# Appendix: Compensating charge of a polar surface

## Statement

A crystal consists of parallel planes whose charges per area alternate between $+\sigma$ and $-\sigma$. The outermost plane has the charge $+\sigma$, where $\sigma$ may have either sign. The spacing from this plane to the next one is $R_1$, the following spacing is $R_2$, and the two alternate from there on. The repeat distance is $d=R_1+R_2$.

The macroscopic field in the interior vanishes if and only if the charge of the surface region is reduced by

$$\delta=\sigma\,\frac{R_1}{R_1+R_2}. \qquad (1)$$

If the whole reduction is made in the outermost plane, that plane keeps the charge $\sigma R_2/(R_1+R_2)$.

## Premises and conventions

1. The planes extend without limit in their own directions. Charges and fields are averaged over these directions, so the averaged field has a component along the normal and depends on depth alone.
2. The coordinate $z$ is zero at the outermost plane and increases into the crystal. A positive field $E$ points inward.
3. The crystal is a slab with a vacuum on both sides. Its total charge is zero, and no external field is applied.
4. The charges $\pm\sigma$ are those of the crystal at zero macroscopic field. The interior responds to a macroscopic field linearly, with relative permittivity $\varepsilon_r\geq 1$.
5. The macroscopic field is the mean of $E$ over one repeat distance in the interior.

SI units are used throughout.

## Field between the planes

A plane of charge $\sigma_j$ produces a field of magnitude $|\sigma_j|/(2\varepsilon_0)$ on either side, with opposite directions on the two sides. Outside the slab, the contributions of all planes add to the total charge per area divided by $2\varepsilon_0$. By premise 3 this is zero, so the field vanishes in the vacuum.

Gauss's law then gives the field at any depth between planes from the charge above that depth:

$$E_0(z)=\frac{1}{\varepsilon_0}\sum_{z_j<z}\sigma_j . \qquad (2)$$

The subscript 0 marks the field of the charges in premise 4, before the response of the interior is added.

Let the charge of the outermost plane be $\sigma-\delta$. Below it come $-\sigma$, $+\sigma$, $-\sigma$ and so on. In each gap of width $R_1$, the charge above consists of complete neutral pairs, one further plane $+\sigma$, and the change $-\delta$. In each gap of width $R_2$, the pairs are complete and the change $-\delta$ remains. Hence

$$E_0=\begin{cases}(\sigma-\delta)/\varepsilon_0 & \text{in gaps of width } R_1,\\[2pt] -\delta/\varepsilon_0 & \text{in gaps of width } R_2.\end{cases} \qquad (3)$$

This field has the period $d$, so its mean over one repeat does not depend on where the repeat begins:

$$\bar E_0=\frac{(\sigma-\delta)R_1-\delta R_2}{\varepsilon_0 d}
=\frac{1}{\varepsilon_0}\left(\sigma\frac{R_1}{d}-\delta\right). \qquad (4)$$

## Response of the interior

The mean field $\bar E$ induces the polarization $P=\varepsilon_0(\varepsilon_r-1)\bar E$. The induced charge density is $-dP/dz$. Gauss's law for the induced field $E_{\rm ind}$ therefore reads

$$\frac{d}{dz}\left(\varepsilon_0E_{\rm ind}+P\right)=0 .$$

The quantity in brackets is constant and vanishes in the vacuum, so $E_{\rm ind}=-P/\varepsilon_0$ in the interior. The total mean field satisfies

$$\bar E=\bar E_0-(\varepsilon_r-1)\bar E .$$

Solving for $\bar E$ and inserting equation (4) gives

$$\bar E=\frac{\bar E_0}{\varepsilon_r}
=\frac{1}{\varepsilon_0\varepsilon_r}\left(\sigma\frac{R_1}{d}-\delta\right). \qquad (5)$$

Since $\varepsilon_r$ is finite and positive, $\bar E$ vanishes if and only if the bracket vanishes. This proves equation (1). The permittivity sets the size of the field left by a wrong surface charge, but it does not enter the compensating charge.

## Where the compensating charge may sit

Suppose that the reduction is divided among several planes near the surface, with parts $\delta_j$ and sum $\delta$. Below the last altered plane, the sum in equation (2) contains the parts through $\delta$ alone. Equations (3) to (5) therefore hold there unchanged. The condition fixes the total reduction, not its distribution in depth.

The same argument covers a displacement of planes near the surface along the normal. Such a displacement leaves the charge above any deeper gap unchanged. The lengths $R_1$ and $R_2$ in equation (1) are thus the spacings of the interior, even where the outermost spacings differ from them.

## Potential across a finite slab

A slab of $N$ repeats shows what the condition achieves. Let it end at the bottom with a plane $-\sigma$, which lies at $z=(N-1)d+R_1$. Neutrality requires the charge of this plane to become $-\sigma+\delta$. The slab contains $N$ gaps of width $R_1$ and $N-1$ gaps of width $R_2$. With the fields of equation (3), the potential at the top minus that at the bottom is

$$V_0=\frac{N(\sigma-\delta)R_1-(N-1)\delta R_2}{\varepsilon_0}
=\frac{N(\sigma R_1-\delta d)+\delta R_2}{\varepsilon_0}. \qquad (6)$$

For $\delta=0$ this is $N\sigma R_1/\varepsilon_0$, which grows in proportion to the number of repeats. With equation (1) the term proportional to $N$ cancels, leaving

$$V_0=\frac{\sigma R_1R_2}{\varepsilon_0(R_1+R_2)},$$

which is independent of thickness. Equation (6) refers to the charges of premise 4 without the induced response.

## Spacings in zincblende

Let $a$ be the cubic lattice constant. Cations occupy the points $\frac a2(n_1,n_2,n_3)$ with integers $n_i$ whose sum is even. Anions are displaced from them by $\frac a4(1,1,1)$.

**The (001) surface.** The cation planes lie at multiples of $a/2$ along [001]. The anion planes are displaced by $a/4$, halfway between them. Thus $R_1=R_2=a/4$.

**The (111) surface.** The projection of a cation position on the unit vector $(1,1,1)/\sqrt3$ is

$$\frac{a}{2\sqrt3}(n_1+n_2+n_3).$$

Because the sum is even, the cation planes are separated by $d=a/\sqrt3$. The anion displacement has the projection $\sqrt3\,a/4$. The two spacings are therefore

$$R_{\rm long}=\frac{\sqrt3\,a}{4},\qquad
R_{\rm short}=\frac{a}{\sqrt3}-\frac{\sqrt3\,a}{4}=\frac{a}{4\sqrt3}. \qquad (7)$$

Their ratio is 3 to 1. Equation (1) gives the following fractions.

| Surface | $R_1$ | $R_2$ | $\delta/\sigma$ |
|---|---|---|---|
| (001) | $a/4$ | $a/4$ | 1/2 |
| (111), ended at the short spacing | $a/(4\sqrt3)$ | $\sqrt3\,a/4$ | 1/4 |
| (111), ended at the long spacing | $\sqrt3\,a/4$ | $a/(4\sqrt3)$ | 3/4 |

The last two rows describe the same requirement from two starting points. If the whole outermost plane $+\sigma$ is taken away from a surface ended at the short spacing, the charge removed is $\sigma$ instead of the required $\sigma/4$. A charge $3\sigma/4$ must then be returned. The new outermost plane has charge $-\sigma$, so this addition reduces its magnitude by the fraction 3/4.

## Vacancies on GaAs(111)A

With Ga as the cation, the A face has the outward normal [111] and ends in a Ga plane. From a Ga plane, the next As plane in the outward direction would be at the distance $R_{\rm long}$. The next As plane inward is at $R_{\rm short}$. The face considered here is ended at the short spacing, and equation (1) requires $\delta=\sigma/4$.

Let each Ga ion carry the charge $qe$, where $e$ is the elementary charge, and let each As ion carry $-qe$. If a fraction $f$ of the outermost Ga sites is vacant and all remaining ions keep their charges, the outermost plane has the charge $(1-f)\sigma$. Thus $\delta=f\sigma$, and the macroscopic field vanishes for

$$f=\frac14 .$$

A $(2\times2)$ surface cell contains four outermost Ga sites, so one Ga vacancy in each such cell satisfies the condition. The charge number $q$ has cancelled from this result.

To find $\sigma$, take the surface lattice vectors $\frac a2(1,-1,0)$ and $\frac a2(0,1,-1)$. The magnitude of their cross product is the area per Ga site,

$$A=\frac{\sqrt3}{4}a^2,\qquad \sigma=\frac{qe}{A}. \qquad (8)$$

For a vacancy fraction other than 1/4, equation (5) becomes

$$\bar E=\frac{qe}{\varepsilon_0\varepsilon_rA}\left(\frac14-f\right). \qquad (9)$$

For $f<1/4$ and $q>0$ the field points inward, so the potential energy of an electron rises from the A face into the film. Let the band edges follow this macroscopic potential energy at a fixed band gap $E_g$. The conduction-band edge at the upper end of an interior region then reaches the level of the valence-band edge at its lower end when the region has the thickness

$$L=\frac{E_g}{e\bar E}
=\frac{\varepsilon_0\varepsilon_rA\,E_g}{q e^2\left(\frac14-f\right)}. \qquad (10)$$

## Numerical illustration

Consider a GaAs(111) film at 300 K whose A face has the vacancy fraction $f=$ 0.249. The opposite face carries the complementary charge required by neutrality. The model uses an assumed charge number $q=$ 3 and an assumed lattice constant $a=$ 0.57 nm. The compiled values for GaAs at this temperature are $\varepsilon_r=$ 12.87 (Rakita 2019) and $E_g=$ 1.42 eV (Wing 2021).

Equation (8) gives an area of 0.141 nm² per Ga site and a full plane charge of 3.42 C/m². The reduction required by equation (1) is 0.854 C/m², or 0.750 elementary charges per Ga site of the complete plane.

The given vacancy fraction falls short of 1/4 by 0.00100. By equation (9), the remaining macroscopic field is 0.0300 V/nm. Equation (10) then gives

$L=$ 47.4 nm,

which corresponds to 144 repeat distances. These values belong to the model with the assumed $q$ and $a$.

The vacancy fraction $f$ is varied in the plot of the thickness $L$ from equation (10), with $q=$ 3, $a=$ 0.57 nm, $\varepsilon_r=$ 12.87 and $E_g=$ 1.42 eV held fixed. The thickness rises ever more steeply as $f$ approaches 1/4, where the macroscopic field vanishes and $L$ diverges.

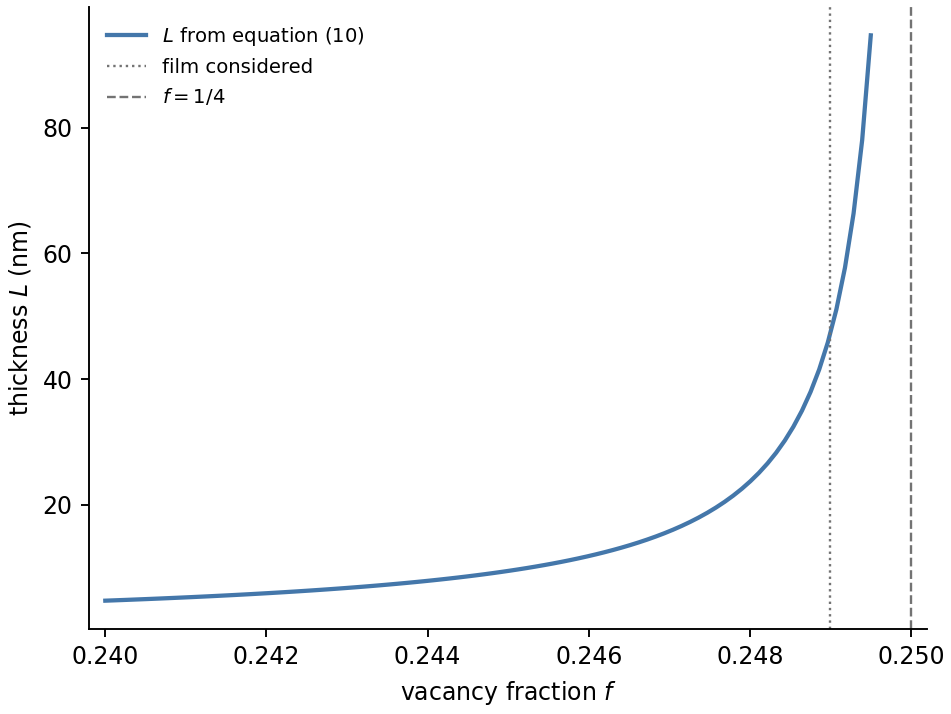

